Dear colleague,

Every matrix element of a one-electron operator between two $N$-electron states, your transition dipoles among them, follows from a single matrix with two orbital indexes. I shall construct this matrix, split it into pairs of hole and particle orbitals, determine what the weights of the pairs add up to, and evaluate them for the lowest singlet excitations of a model of benzene.

## Premises

The electrons, of charge $-e$, occupy a finite orthonormal set of $M$ spin orbitals $\varphi_\alpha$. The creation and annihilation operators obey

$$\{c_\alpha,c_\beta^\dagger\}=\delta_{\alpha\beta},\qquad \{c_\alpha,c_\beta\}=0,\qquad c_\alpha|\mathrm{vac}\rangle=0. \tag{1}$$

For an orbital $u=\sum_\alpha u_\alpha\varphi_\alpha$ I write $c^\dagger(u)=\sum_\alpha u_\alpha c_\alpha^\dagger$, with adjoint $c(u)$.

The states $|I\rangle$ and $|J\rangle$ are normalised linear combinations of $N$-electron determinants built from these orbitals. They need not be eigenstates of a Hamiltonian. The operator of interest is $O=\sum_{n=1}^N o(n)$, where the same $o$, with elements $o_{\alpha\beta}=\langle\varphi_\alpha|o|\varphi_\beta\rangle$, acts on each electron.

## The transition density matrix

Acting on a determinant, $O$ gives a sum of $N$ determinants, in each of which one orbital $\varphi_\beta$ is replaced by $o\varphi_\beta$. The part of $o\varphi_\beta$ outside the orbital set is orthogonal to every orbital in $\langle I|$ and drops out of the matrix element, so the replacement can be taken as $\sum_\alpha\varphi_\alpha o_{\alpha\beta}$.

Now consider $\hat O=\sum_{\alpha\beta}o_{\alpha\beta}c_\alpha^\dagger c_\beta$. From (1),

$$[\hat O,c_\beta^\dagger]=\sum_\alpha o_{\alpha\beta}\,c_\alpha^\dagger,\qquad \hat O|\mathrm{vac}\rangle=0.$$

Commuting $\hat O$ through the creation operators of a determinant therefore makes the same replacements, one orbital at a time. By linearity, $O$ and $\hat O$ have the same matrix elements between our states.

I define the transition density matrix, with the index order shown, by

$$\gamma^{IJ}_{\beta\alpha}=\langle I|c_\alpha^\dagger c_\beta|J\rangle,\qquad \gamma^{IJ}=\sum_{\alpha\beta}|\varphi_\beta\rangle\,\gamma^{IJ}_{\beta\alpha}\,\langle\varphi_\alpha|. \tag{2}$$

Inserting $\hat O$ gives the first result:

$$\langle I|O|J\rangle=\sum_{\alpha\beta}o_{\alpha\beta}\,\gamma^{IJ}_{\beta\alpha}=\operatorname{Tr}\big(o\,\gamma^{IJ}\big). \tag{3}$$

The choice $o=|\varphi_\alpha\rangle\langle\varphi_\beta|$ picks out a single element, so (3), required for every $o$, determines $\gamma^{IJ}$ uniquely. The left side makes no reference to a basis, and hence the operator $\gamma^{IJ}$ is unchanged by a unitary mixing of the $\varphi_\alpha$. Complex conjugation of (2) gives $(\gamma^{IJ})^\dagger=\gamma^{JI}$. For $I=J$ the matrix is thus Hermitian, and it is the one-electron density matrix of that state.

Taking $o=1$ makes $O$ equal to $N$, so that

$$\operatorname{Tr}\gamma^{IJ}=N\langle I|J\rangle. \tag{4}$$

For the dipole operator, $o=-e\mathbf r$, equation (3) becomes

$$\boldsymbol\mu=-e\int\mathbf r\,\rho(\mathbf r)\,d^3r,\qquad \rho(\mathbf r)=\sum_\sigma\sum_{\alpha\beta}\varphi_\beta(\mathbf r,\sigma)\,\gamma^{IJ}_{\beta\alpha}\,\varphi_\alpha^*(\mathbf r,\sigma),$$

where $\sigma$ is the spin coordinate. The transition density $\rho$ integrates to the trace (4). Between orthogonal states it carries no net charge, and your transition dipole is independent of the origin.

## Natural transition orbitals

Write $\gamma$ for $\gamma^{IJ}$. This matrix need not be Hermitian, but $\gamma^\dagger\gamma$ is, and its eigenvalues are non-negative because $\langle u|\gamma^\dagger\gamma|u\rangle=\|\gamma u\|^2$. By the spectral theorem it has a complete orthonormal set of eigenvectors:

$$\gamma^\dagger\gamma\,|h_k\rangle=s_k^2|h_k\rangle,\qquad s_1\ge s_2\ge\dots\ge0.$$

If $s_k=0$, then $\gamma|h_k\rangle$ has zero norm and vanishes. For $s_k>0$ define $|p_k\rangle=\gamma|h_k\rangle/s_k$. These orbitals are orthonormal too, since

$$\langle p_k|p_l\rangle=\frac{\langle h_k|\gamma^\dagger\gamma|h_l\rangle}{s_ks_l}=\delta_{kl}.$$

Applying $\gamma$ to the completeness relation $1=\sum_k|h_k\rangle\langle h_k|$ yields the singular value decomposition, and (3) then becomes a single sum:

$$\gamma^{IJ}=\sum_k s_k|p_k\rangle\langle h_k|,\qquad \langle I|O|J\rangle=\sum_k s_k\langle h_k|o|p_k\rangle. \tag{5}$$

The $h_k$ and $p_k$ are the natural transition orbitals. To see their meaning, put $o=|h_k\rangle\langle p_l|$ in (5):

$$\langle I|c^\dagger(h_k)\,c(p_l)|J\rangle=s_k\,\delta_{kl}.$$

Thus $s_k$ is the overlap of $|J\rangle$ with the vector obtained from $|I\rangle$ by moving an electron out of the hole orbital $h_k$ into the particle orbital $p_k$. Moving it into the particle orbital of another pair gives zero overlap.

A phase common to $p_k$ and $h_k$ cancels in (5), whereas a sign change of $p_k$ alone reverses that pair's contribution. If several $s_k$ are equal, the same unitary transformation applied to their holes and to their particles leaves $\gamma$ unchanged, so those pairs are not unique.

I call $s_k^2$ the weight of a pair. The total weight is

$$\Omega=\sum_k s_k^2=\operatorname{Tr}(\gamma^\dagger\gamma)=\sum_{\alpha\beta}|\gamma_{\beta\alpha}|^2. \tag{6}$$

If you keep the first $n$ pairs in (5), the Cauchy–Schwarz inequality bounds the error $\Delta$ of the matrix element by the discarded weight:

$$|\Delta|^2\le\Big(\sum_{k>n}s_k^2\Big)\Big(\sum_{k>n}|\langle h_k|o|p_k\rangle|^2\Big).$$

## The total weight

I now add a premise: $|I\rangle$ is a single determinant $|\Phi\rangle$, with occupied orbitals $i,j$ and empty orbitals $a,b$. Any $|J\rangle$ can be expanded as

$$|J\rangle=x_0|\Phi\rangle+\sum_{ai}X_{ai}\,c_a^\dagger c_i|\Phi\rangle+|R\rangle,$$

where $|R\rangle$ collects the double and higher excitations. Distinct determinants are orthonormal, so $|x_0|^2+\sum_{ai}|X_{ai}|^2+w=1$, with $w=\langle R|R\rangle$.

By (2), $\gamma_{\beta\alpha}$ is the overlap of $c_\beta^\dagger c_\alpha|\Phi\rangle$ with $|J\rangle$. There are three cases. If $\alpha$ is empty, this vector vanishes. If $\alpha=i$ and $\beta=j$, it equals $\delta_{ij}|\Phi\rangle$, because an occupied orbital cannot be filled again. If $\alpha=i$ and $\beta=a$, it is a single excitation. None of these overlaps $|R\rangle$, and so

$$\gamma_{\beta a}=0,\qquad \gamma_{ji}=x_0\,\delta_{ij},\qquad \gamma_{ai}=X_{ai}.$$

The trace is $Nx_0$, in agreement with (4). For a state orthogonal to $\Phi$ we have $x_0=0$, and $\gamma$ reduces to the block $X$. The holes then lie in the occupied space and the particles in the empty space, and there are at most $\min(N,M-N)$ pairs of nonzero weight. Equation (6) and the normalisation give

$$\Omega=\sum_k s_k^2=\sum_{ai}|X_{ai}|^2=1-w. \tag{7}$$

**For a transition from a single determinant to a state orthogonal to it, the weights add up to 1 if that state consists of single excitations, and to less than 1 if double or higher excitations contribute.**

The first case, $w=0$, is that of configuration interaction with single excitations (CIS). Substituting (5) for $X$ shortens such a state to

$$|J\rangle=\sum_k s_k\,c^\dagger(p_k)\,c(h_k)|\Phi\rangle.$$

Two determinants in this sum differ in two spin orbitals, so no one-electron operator connects them. Each has the density matrix of $\Phi$ with $h_k$ replaced by $p_k$. Adding these with the weights $s_k^2$ gives

$$\gamma^{JJ}-\gamma^{\Phi\Phi}=\sum_k s_k^2\big(|p_k\rangle\langle p_k|-|h_k\rangle\langle h_k|\big).$$

In a CIS state, therefore, $s_k^2$ is the occupation lost by $h_k$ and gained by $p_k$.

The bound $\Omega\le1$ can be violated once the single-determinant premise is dropped. Take three electrons and three separate pairs of spin orbitals $(i_n,a_n)$, with each $i_n$ filled in $\Phi$. The operators $b_n^\dagger=c_{a_n}^\dagger c_{i_n}$ commute with one another, and the states

$$|I\rangle=\frac{b_1^\dagger+b_2^\dagger+b_3^\dagger}{\sqrt3}|\Phi\rangle,\qquad |J\rangle=\frac{b_1^\dagger b_2^\dagger+b_1^\dagger b_3^\dagger+b_2^\dagger b_3^\dagger}{\sqrt3}|\Phi\rangle$$

are orthonormal. Each $b_n$ turns two terms of $|J\rangle$ into terms of $|I\rangle$, so $\langle I|b_n|J\rangle=2/3$. Every other element of $\gamma$ vanishes, since its operator either moves an electron between pairs or leaves the wrong number of excitations. Hence $\Omega=3\,(2/3)^2=4/3$.

## Singlet states

Let $\Phi$ be a closed shell, and let $i,j,a,b$ from here on label spatial orbitals $\phi$. The normalised singlet excitations are

$$|i\to a\rangle=\frac1{\sqrt2}\sum_\sigma c_{a\sigma}^\dagger c_{i\sigma}|\Phi\rangle.$$

For a CIS state $\sum_{ai}C_{ai}|i\to a\rangle$, the matrix $X$ consists of two equal spin blocks $C/\sqrt2$. Decompose the spatial operator as in (5):

$$C=\sum_{ai}C_{ai}|\phi_a\rangle\langle\phi_i|=\sum_k\sqrt{\lambda_k}\,|p_k\rangle\langle h_k|.$$

Each spatial weight $\lambda_k$ supplies two spin-orbital pairs with $s^2=\lambda_k/2$. Summing over both spins gives, for a spin-independent $o$,

$$\Omega=\sum_k\lambda_k=1,\qquad \langle\Phi|O|J\rangle=\sqrt2\sum_k\sqrt{\lambda_k}\,\langle h_k|o|p_k\rangle. \tag{8}$$

## The lowest singlets of a benzene model

I model benzene by six $\pi$ electrons in six orthonormal site orbitals, labelled $m=0,\dots,5$ modulo 6. The sites lie at $d\,(\cos\frac{\pi m}3,\sin\frac{\pi m}3)$, and the position operator is taken as diagonal in them. The Hamiltonian is

$$H=-t\sum_{m\sigma}\big(c_{m+1,\sigma}^\dagger c_{m\sigma}+\text{h.c.}\big)+\frac12\sum_{mn\sigma\sigma'}V_{mn}\,c_{m\sigma}^\dagger c_{n\sigma'}^\dagger c_{n\sigma'}c_{m\sigma}.$$

The repulsion is $U$ on one site and $V_1$ between neighbours, and it falls inversely with distance, so that second and third neighbours have $V_2=V_1/\sqrt3$ and $V_3=V_1/2$. I assume $t$ = 2.5 eV, $U$ = 10 eV, $V_1$ = 5 eV and $d$ = 0.14 nm. All the numbers below belong to this model.

The orbitals $\phi_\ell(m)=e^{i\pi\ell m/3}/\sqrt6$, with $\ell$ taken modulo 6, are eigenfunctions of the sixfold rotation. Let $\Phi$ fill $\ell=0,\pm1$ and leave $\ell=\pm2,3$ empty. Its Fock operator commutes with the rotation and is therefore diagonal in $\ell$, which makes $\Phi$ a Hartree–Fock state.

In the repulsion integral

$$(\ell_1\ell_2|\ell_3\ell_4)=\sum_{mn}\phi_{\ell_1}^*(m)\phi_{\ell_2}(m)\,V_{mn}\,\phi_{\ell_3}^*(n)\phi_{\ell_4}(n),$$

summing at fixed $m-n$ gives zero unless $\ell_1-\ell_2\equiv\ell_4-\ell_3$. In that case the integral is $v_{\ell_1-\ell_2}$, where

$$v_q=\tfrac16\Big[U+2V_1\cos\tfrac{\pi q}3+2V_2\cos\tfrac{2\pi q}3+(-1)^qV_3\Big].$$

This gives $v_1$ = 1.60 eV, $v_2$ = 0.769 eV and $v_3$ = 0.546 eV. The orbital energies are $\varepsilon_\ell=-2t\cos(\pi\ell/3)+6v_0-\sum_{j=0,\pm1}v_{\ell-j}$. By the Slater–Condon rules, the singlet CIS matrix, measured from the energy of $\Phi$, is

$$A_{ai,bj}=(\varepsilon_a-\varepsilon_i)\,\delta_{ab}\delta_{ij}+2(ai|jb)-(ab|ji).$$

The integrals vanish unless both excitations have the same $K=a-i$ modulo 6, and they then contribute $2v_K-v_{i-j}$. The nine singlet excitations thus fall into small blocks, from which $v_0$ cancels.

- **$K=\pm1$.** The configurations $|1\to2\rangle$ and $|{-1}\to-2\rangle$ stand alone, each with energy $2t+2v_1-v_3$. I label this pair $E_{1u}$.
- **$K=\pm2$.** The configurations $|0\to2\rangle$ and $|1\to3\rangle$ share the diagonal element $3t+v_1+v_2-v_3$ and are coupled by $2v_2-v_1$. The energies are $3t+3v_2-v_3$ and $3t+2v_1-v_2-v_3$, and $K=-2$ repeats them.
- **$K=3$.** The configurations $|{-1}\to2\rangle$ and $|1\to-2\rangle$ share the diagonal element $2t+v_3$ and are coupled by $2v_3-v_2$. Each couples to $|0\to3\rangle$ through $2v_3-v_1$. Their difference decouples and has energy $2t+v_2-v_3$. It is odd under the mirror $m\to-m$, and I label it $B_{2u}$.

The normalised sum of those two $K=3$ configurations mixes with $|0\to3\rangle$ through a symmetric matrix with elements

$$A_{11}=2t+3v_3-v_2,\qquad A_{22}=4t+2v_1-2v_2+v_3,\qquad A_{12}=\sqrt2\,(2v_3-v_1).$$

Its eigenvalues are $\frac12(A_{11}+A_{22})\pm\sqrt{\frac14(A_{22}-A_{11})^2+A_{12}^2}$. I label the lower state $B_{1u}$. Since $A_{22}>A_{11}$ here, its components are $(\cos\theta,\sin\theta)$ with $\theta=\frac12\arctan[2A_{12}/(A_{11}-A_{22})]$ = 0.112 rad. The upper state lies at 12.29 eV and the $K=\pm2$ levels at 9.26 and 9.39 eV, all above the three labelled levels.

Does the order of these three levels depend on the assumed repulsion? I plot their energies against $V_1$ at fixed $t$ = 2.5 eV and $U$ = 10 eV, with $V_2$ and $V_3$ kept in proportion to $V_1$. The $E_{1u}$ level stays the highest of the three and $B_{2u}$ hardly moves, whereas $B_{1u}$ falls and crosses below $B_{2u}$ somewhat above the assumed $V_1$ = 5 eV.

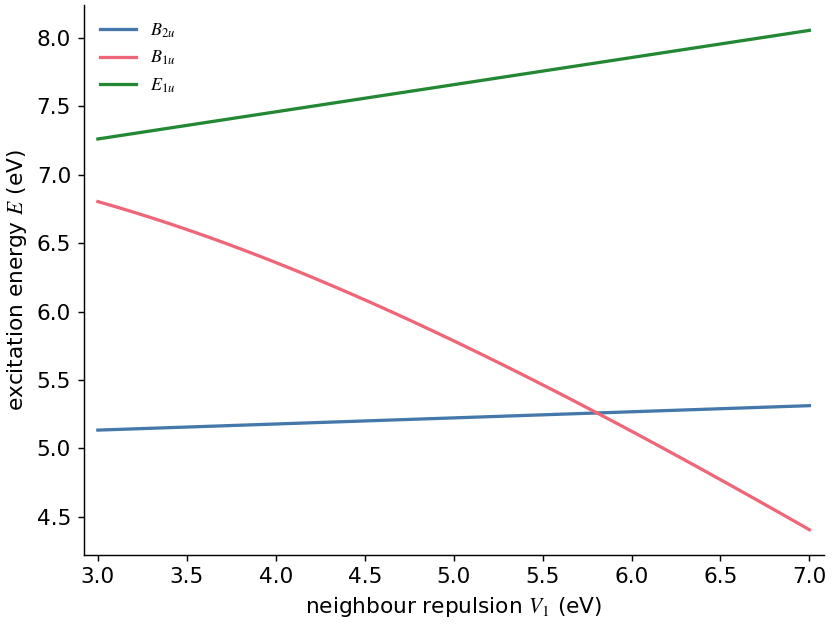

To read off real transition orbitals, introduce $\xi_\ell(m)=\cos(\pi\ell m/3)/\sqrt3$ and $\eta_\ell(m)=\sin(\pi\ell m/3)/\sqrt3$ for $\ell=1,2$, so that $\phi_{\pm\ell}=(\xi_\ell\pm i\eta_\ell)/\sqrt2$. For $E_{1u}$ I take the normalised sum of the two configurations, called the $x$ component. Up to overall phases,

$$C(B_{2u})=\tfrac1{\sqrt2}\big(|\eta_2\rangle\langle\xi_1|+|\xi_2\rangle\langle\eta_1|\big),$$

$$C(B_{1u})=\tfrac{\cos\theta}{\sqrt2}\big(|\xi_2\rangle\langle\xi_1|-|\eta_2\rangle\langle\eta_1|\big)+\sin\theta\,|\phi_3\rangle\langle\phi_0|,$$

$$C(E_{1u},x)=\tfrac1{\sqrt2}\big(|\xi_2\rangle\langle\xi_1|+|\eta_2\rangle\langle\eta_1|\big).$$

The holes in each line are orthonormal, and so are the particles. With the signs absorbed into the particle orbitals, these are already singular value decompositions. The $B_{2u}$ matrix has rank two, so no choice of orbitals reduces it to one promotion. In the degenerate level the weights depend on the state chosen: $|1\to2\rangle$ has a single weight 1, while the $x$ component has two weights of 1/2.

For a state of definite $K$, taking $o$ in (8) as the projector on site $m$ gives the transition density

$$\rho_m=\frac{\sqrt2}{6}\,e^{i\pi Km/3}\sum_{ai}C_{ai}.$$

It vanishes on every site for $B_{2u}$. For $B_{1u}$ it is $(-1)^m(2\cos\theta+\sqrt2\sin\theta)/6$, of magnitude 0.358. The site coordinates contain just the harmonics $e^{\pm i\pi m/3}$, so the dipole sum vanishes unless $K=\pm1$. The $x$ component of $E_{1u}$ has $\rho_m=\frac13\cos(\pi m/3)$ and hence $|\boldsymbol\mu|=ed$. With the oscillator strength of a state at excitation energy $E$ defined as $f=2m_eE|\boldsymbol\mu|^2/(3\hbar^2e^2)$, the results are:

| State | $E$ (eV) | Weights $\lambda_k$ | $\Omega$ | Transition dipole (D) | $f$ |
|---|---|---|---|---|---|
| $B_{2u}$ | 5.22 | 1/2, 1/2 | 1 | 0 | 0 |
| $B_{1u}$ | 5.79 | 0.4938, 0.4938, 0.0125 | 1 | 0 | 0 |
| $E_{1u}$, $x$ | 7.66 | 1/2, 1/2 | 1 | 6.72 | 1.31 |

The two leading pairs of $B_{1u}$ consist of the same orbitals as those of the bright state, and the site sums give $\langle\xi_1|x|\xi_2\rangle=\langle\eta_1|x|\eta_2\rangle=d/2$. In (8) these two contributions cancel for $B_{1u}$ and add for $E_{1u}$. To obtain an intensity from the orbitals and weights, you therefore need their relative signs as well.

Finally, keep $\Phi$ and give the bright state an assumed weight $w$ = 0.1 of double excitations, with the ratios of its single amplitudes fixed. The matrix $X$ is multiplied by $\sqrt{1-w}$, so the transition orbitals stay the same. By (7) the total weight falls to 0.90, and by (5) the transition dipole falls from 6.72 D to 6.38 D.